Take a conduction valley on the [001] axis of a model diamond-structure crystal, with a local potential of round parameters, no spin-orbit coupling and no particular material in mind. Its longitudinal inverse mass $m_0/m_l$ is the curvature of the band along [001], in units of the free-electron curvature. One upper level is moved to a distance $d$ above the valley state, while its wavefunction and all momentum matrix elements stay fixed. A real change of potential would alter those too.

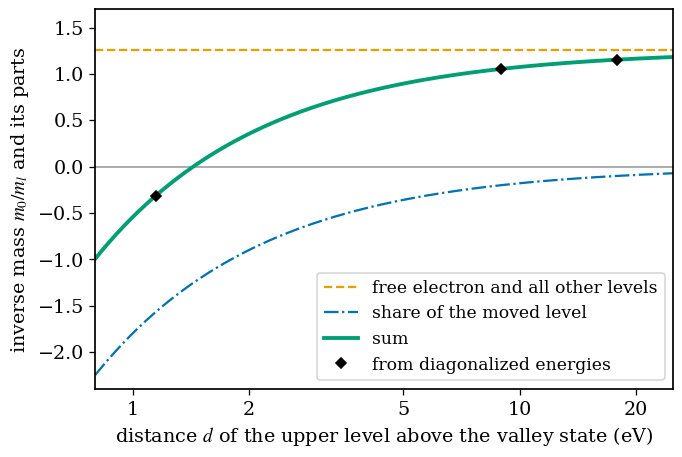

**The dashed line: everything that stays put.** A free electron alone would give 1. The line lies higher because levels below the valley state push it upward as $\mathbf k$ leaves the valley, and this outweighs the downward push of the other upper levels. Call its height $R_0$.

**The blue curve: one repelling level.** A displacement $q$ along [001] couples the valley state to the moved level with energy $\hbar q p/m_0$, where $p$ is their momentum matrix element. Second-order repulsion lowers the valley state by the coupling squared over $d$. This is quadratic in $q$, so it is a curvature:

$$\text{share}=-\frac{S}{d},\qquad S=\frac{2|p|^2}{m_0}.$$

On the logarithmic axis, each equal step to the left that halves $d$ doubles the depth of the curve.

**The green curve: the sum.** Curvatures add, so green is blue raised by $R_0$:

$$\frac{m_0}{m_l}=R_0-\frac{S}{d}.$$

It meets the grey line where blue lies as far below zero as the dashed line lies above it. Read off that distance: there $m_l$ diverges, yet the levels are still more than an electronvolt apart and the energy is perfectly smooth. Only the quadratic term has vanished, leaving higher powers of $q$ to shape the band. Further left, the valley state is a maximum along [001]. The moved level has no transverse matrix element with it, so the transverse curvature remains positive and the former minimum is a saddle point.

**The diamonds: a test without the sum over levels.** These come from second differences of diagonalized energies. The rightmost marks the level's original position, near 18 eV; the middle one has half that gap. Halving the gap doubles the share, so the drop between them, about 0.10, equals the original share. Hence

$$S\approx0.10\times18\ \text{eV}=1.8\ \text{eV},\qquad R_0\approx1.15+0.10=1.25.$$

Two points on the flat right-hand side thus fix the whole curve. At $d=1.15$ eV they predict

$$1.25-\frac{1.8}{1.15}\approx-0.3,$$

to be compared with the left diamond.

The agreement survives a share larger than $R_0$ because second order is exact for the curvature at $q=0$, provided the valley state is nondegenerate. The expansion parameter is the coupling divided by $d$, and it vanishes with $q$. A closer level therefore shrinks the range of $q$ over which the quadratic form holds, while the curvature formula itself stays exact.